Dear colleague,

For your reflectivity inversion one damping parameter serves every component of the density profile: the noise variance divided by the prior variance of the profile coefficients. A film with two unknown densities and two reflectivity readings shows this in closed form. I solve that model first and then set it beside the general statement.

\textbf{The model.} Take a HfO$_2$ film on a substrate, divided into two sublayers of equal thickness $d$. The depth $z$ increases into the substrate, with the surface at $z=0$, the boundary between the sublayers at $z=d$ and the substrate at $z=2d$. All boundaries are sharp. The nominal electron density is $\rho_f$ in both sublayers and $\rho_s$ in the substrate. The true densities are $\rho_f+\rho_s x_1$ in the upper sublayer and $\rho_f+\rho_s x_2$ in the lower one, so $x_1$ and $x_2$ are pure numbers.

I use the kinematic approximation, which leaves out absorption, refraction in the film and multiple reflection. The specular reflectivity $R$ at momentum transfer $q$, divided by the Fresnel reflectivity $R_F$ of the bare substrate, is then
\begin{equation}
\frac{R(q)}{R_F(q)}=|\Phi(q)|^2,\qquad
\Phi(q)=\frac{1}{\rho_s}\int \frac{d\rho}{dz}\,e^{iqz}\,dz .
\end{equation}
The density has three steps. With $u=\rho_f/\rho_s$ they give
\begin{equation}
\Phi=(u+x_1)+(x_2-x_1)e^{iqd}+(1-u-x_2)e^{2iqd}.
\end{equation}
Measure at $q_1=\pi/(2d)$ and $q_2=\pi/d$. The exponentials become $i,-1$ at the first point and $-1,1$ at the second, so that
\begin{eqnarray}
|\Phi(q_1)|^2&=&(2u-1)^2+2(2u-1)(x_1+x_2)+2(x_1^2+x_2^2),\\
|\Phi(q_2)|^2&=&1+4(x_1-x_2)+4(x_1-x_2)^2 .
\end{eqnarray}
Subtract the nominal values, drop the quadratic terms and add noise $n_1,n_2$. The two readings are
\begin{equation}
y_1=b\,(x_1+x_2)+n_1,\qquad y_2=4(x_1-x_2)+n_2,\qquad b=2(2u-1).
\label{data}
\end{equation}
The first reading sees the sum of the two deviations, and the second sees their difference.

The statistical premises are these. The coefficients $x_1,x_2$ are independent, with mean zero and variance $\tau^2$. The noises are independent of each other and of the coefficients, with mean zero and variance $\sigma^2$. No Gaussian shape is needed, since the calculation uses first and second moments alone.

\textbf{Solution.} Introduce the normalised sum and difference,
\begin{equation}
p=\frac{x_1+x_2}{\sqrt2},\qquad m=\frac{x_1-x_2}{\sqrt2}.
\end{equation}
They are uncorrelated and each has variance $\tau^2$, because $x_1$ and $x_2$ have equal variances. Equation (\ref{data}) separates into
\begin{equation}
y_1=s_+\,p+n_1,\quad y_2=s_-\,m+n_2,\qquad s_+=\sqrt2\,b,\quad s_-=4\sqrt2 .
\end{equation}
For $u>1/2$ both $s_+$ and $s_-$ are positive, and they are the singular values of the problem.

The convention for the Tikhonov penalty $\lambda$ is that the estimate minimises
\begin{equation}
(y_1-s_+p)^2+(y_2-s_-m)^2+\lambda\,(p^2+m^2),
\end{equation}
where $p^2+m^2=x_1^2+x_2^2$. Setting the two derivatives to zero gives
\begin{equation}
\hat p=\frac{s_+y_1}{s_+^2+\lambda},\qquad \hat m=\frac{s_-y_2}{s_-^2+\lambda}.
\end{equation}
Insert the reading into the second estimate. Its error is
\begin{equation}
\hat m-m=\frac{-\lambda\,m+s_-n_2}{s_-^2+\lambda}.
\end{equation}
The first term is the bias caused by damping and the second is transmitted noise. Square and average over both the profile and the noise. The cross term vanishes, and the same steps hold for $p$, so
\begin{equation}
E_\pm(\lambda)=\frac{\lambda^2\tau^2+s_\pm^2\sigma^2}{(s_\pm^2+\lambda)^2}.
\label{mse}
\end{equation}

Now put $\lambda_*=\sigma^2/\tau^2$. At this penalty the numerator of (\ref{mse}) is $\sigma^2(\lambda_*+s_\pm^2)$, and one factor cancels:
\begin{equation}
E_\pm(\lambda_*)=\frac{\sigma^2}{s_\pm^2+\lambda_*}=\frac{\sigma^2\tau^2}{s_\pm^2\tau^2+\sigma^2}.
\label{best}
\end{equation}
Subtracting this from (\ref{mse}) over a common denominator leaves a perfect square:
\begin{equation}
E_\pm(\lambda)-E_\pm(\lambda_*)=\frac{\tau^2 s_\pm^2\,(\lambda-\lambda_*)^2}{(s_\pm^2+\lambda)^2\,(s_\pm^2+\lambda_*)}\;\ge 0 .
\label{gap}
\end{equation}
Thus $\lambda_*$ is the unique minimum over all $\lambda\ge0$ for the sum and also for the difference. The singular value sets the cost of a wrong penalty, but not the position of the minimum.

\textbf{Numbers.} I assume $d=1$ nm, $\rho_s=700$ nm$^{-3}$ and $\rho_f=2100$ nm$^{-3}$, together with $\sigma=0.2$ for the noise in $R/R_F$ and $\tau=0.05$ for the prior. All results below belong to this model film. The readings are taken at $q_1=1.57$ nm$^{-1}$ and $q_2=3.14$ nm$^{-1}$. The singular values are $s_+=14.1$ and $s_-=5.66$, and the optimal penalty is $\lambda_*=16$.

The dropped quadratic terms have the prior means $4\tau^2$ in $y_1$ and $8\tau^2$ in $y_2$. These are 0.0500 and 0.100 standard deviations of the noise. The errors quoted here are those of the linear model (\ref{data}).

The table lists root-mean-square errors converted to electron density, $\rho_s\sqrt{E}$, in nm$^{-3}$. The errors of $\hat p$ and $\hat m$ are uncorrelated, so each sublayer has the mean squared error $(E_++E_-)/2$, which gives the last column.

\begin{center}
\begin{tabular}{lccc}
penalty & sum $p$ & difference $m$ & each sublayer\\
\hline
$0$ & 9.90 & 24.7 & 18.8\\
$\lambda_*/4$ & 9.73 & 22.3 & 17.2\\
$\lambda_*$ & 9.53 & 20.2 & 15.8\\
$4\lambda_*$ & 11.3 & 24.7 & 19.2
\end{tabular}
\end{center}

Each column is smallest in the third row. Without any reading the estimate would be the nominal profile, with a root-mean-square error of $\rho_s\tau=35$ nm$^{-3}$ in every column.

Equation (\ref{mse}) also tells how far one may overdamp before the undamped inversion is better. The condition $E_\pm(\lambda)<E_\pm(0)$ reduces, for $\lambda>0$, to
\begin{equation}
\lambda\,(s_\pm^2-\lambda_*)<2\lambda_*s_\pm^2 .
\end{equation}
If $s_\pm^2\le\lambda_*$, every positive penalty improves on none. Otherwise the benefit ends at $2\lambda_*s_\pm^2/(s_\pm^2-\lambda_*)$. Here this limit is 34.8 for the sum and 64 for the difference. The last row of the table therefore lies beyond the limit for the sum and exactly at the limit for the difference.

Both curves in the figure have their minimum at the same penalty $\lambda_*=16$, although the dip is deeper for the difference, and each returns to 1 at its own limit. They show the mean squared error $E_\pm(\lambda)$ divided by its undamped value $E_\pm(0)$, with $\sigma=0.2$, $\tau=0.05$ and the singular values $s_+=14.1$ and $s_-=5.66$ held fixed.

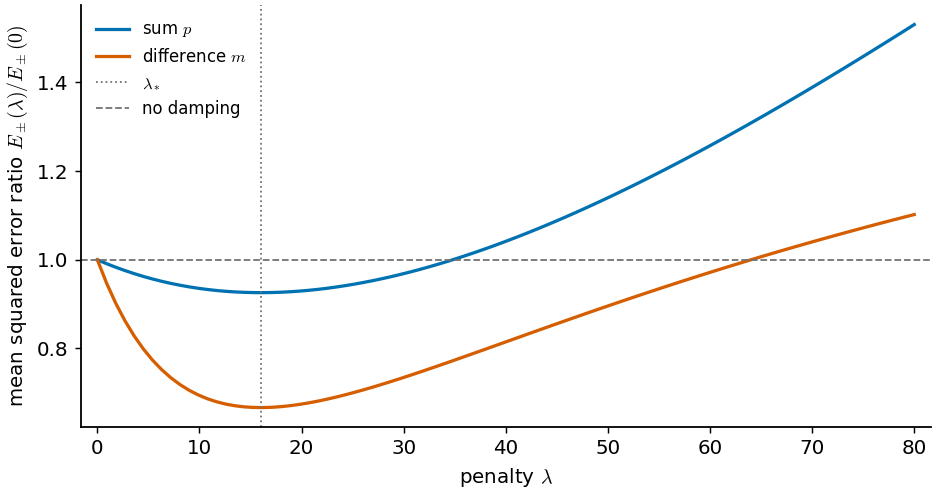

\textbf{One pair of readings.} Suppose the made-up readings are $y_1=0.6$ and $y_2=-0.3$. Transforming back to the sublayers gives
\begin{equation}
\hat x_{1,2}=\frac{b\,y_1}{s_+^2+\lambda}\pm\frac{4\,y_2}{s_-^2+\lambda},
\end{equation}
with the upper sign for the upper sublayer. At $\lambda_*$ the density changes $\rho_s\hat x_1$ and $\rho_s\hat x_2$ are 1.94 and 36.9 nm$^{-3}$. Without damping they are −5.25 and 47.2 nm$^{-3}$. The upper sublayer changes the sign of its deviation, because damping reduces the difference by a larger factor than the sum. At the optimum the factors are
\begin{equation}
f_\pm=\frac{s_\pm^2}{s_\pm^2+\lambda_*},\qquad f_+=0.926,\qquad f_-=0.667.
\end{equation}
A common penalty thus does not mean a common reduction. By (\ref{best}), $f_\pm$ is also the ratio of the optimal mean squared error to the undamped one, $\sigma^2/s_\pm^2$.

\textbf{The general statement.} Let $y=Ax+n$ with any number of sublayers and readings. The covariance matrices of $x$ and $n$ are $\tau^2$ and $\sigma^2$ times the identity, both means are zero, and $x$ and $n$ are uncorrelated. Write $A=U\Sigma V^T$ with orthogonal $U$ and $V$ and singular values $s_i$, and minimise $|y-Ax|^2+\lambda|x|^2$. The rotated coefficients $\xi=V^Tx$ and the rotated noise $U^Tn$ keep their covariance matrices, because a multiple of the identity is unchanged by rotation. Each component with $s_i>0$ then obeys the one-component equations solved above, with $s_i$ in place of $s_\pm$. Hence
\begin{equation}
\lambda_*=\frac{\sigma^2}{\tau^2},\qquad
E_i(\lambda_*)=\frac{\sigma^2\tau^2}{s_i^2\tau^2+\sigma^2}
\end{equation}
for every such component.

The two-sublayer film is the case in which $V$ forms the sum and the difference. As a check that does not use this separation, I computed the mean squared error of the upper sublayer from the full two-by-two matrices and minimised it numerically over $\lambda$. The minimum lies at $\lambda=16.0$, in agreement with $\sigma^2/\tau^2$.

Four consequences matter for your fit.

First, a component with $s_i=0$ has $\hat\xi_i=0$ and $E_i=\tau^2$ at every $\lambda>0$. The formula for the least error still holds, but the minimum is no longer unique. The model contains this case: at $u=1/2$ one has $b=0$, and the first reading carries no linear information about the sum.

Second, the errors of different components are uncorrelated. Any linear quantity $c^Tx$, such as the density of one sublayer or the total number of electrons per area, therefore has a mean squared error that is a sum of the $E_i$ with non-negative weights. It is least at the same $\lambda_*$.

Third, the common optimum belongs to the average over profiles. For one fixed profile, averaging over the noise alone replaces $\tau^2$ in (\ref{mse}) by $\xi_i^2$. The best penalty for a component with $s_i>0$ and $\xi_i\ne0$ is then $\sigma^2/\xi_i^2$, which differs between components whose $\xi_i^2$ differ.

Fourth, equal variances are essential. If the sum and the difference had unequal prior variances $\tau_+^2$ and $\tau_-^2$, their optima would be $\sigma^2/\tau_+^2$ and $\sigma^2/\tau_-^2$, and no single penalty would serve both. Unequal but known noise levels can be repaired beforehand: divide each reading and its row of $A$ by the standard deviation of that reading. The noise variance is then 1, the singular values are those of the rescaled matrix, and the optimal penalty is $1/\tau^2$.

With best wishes,

Your theorist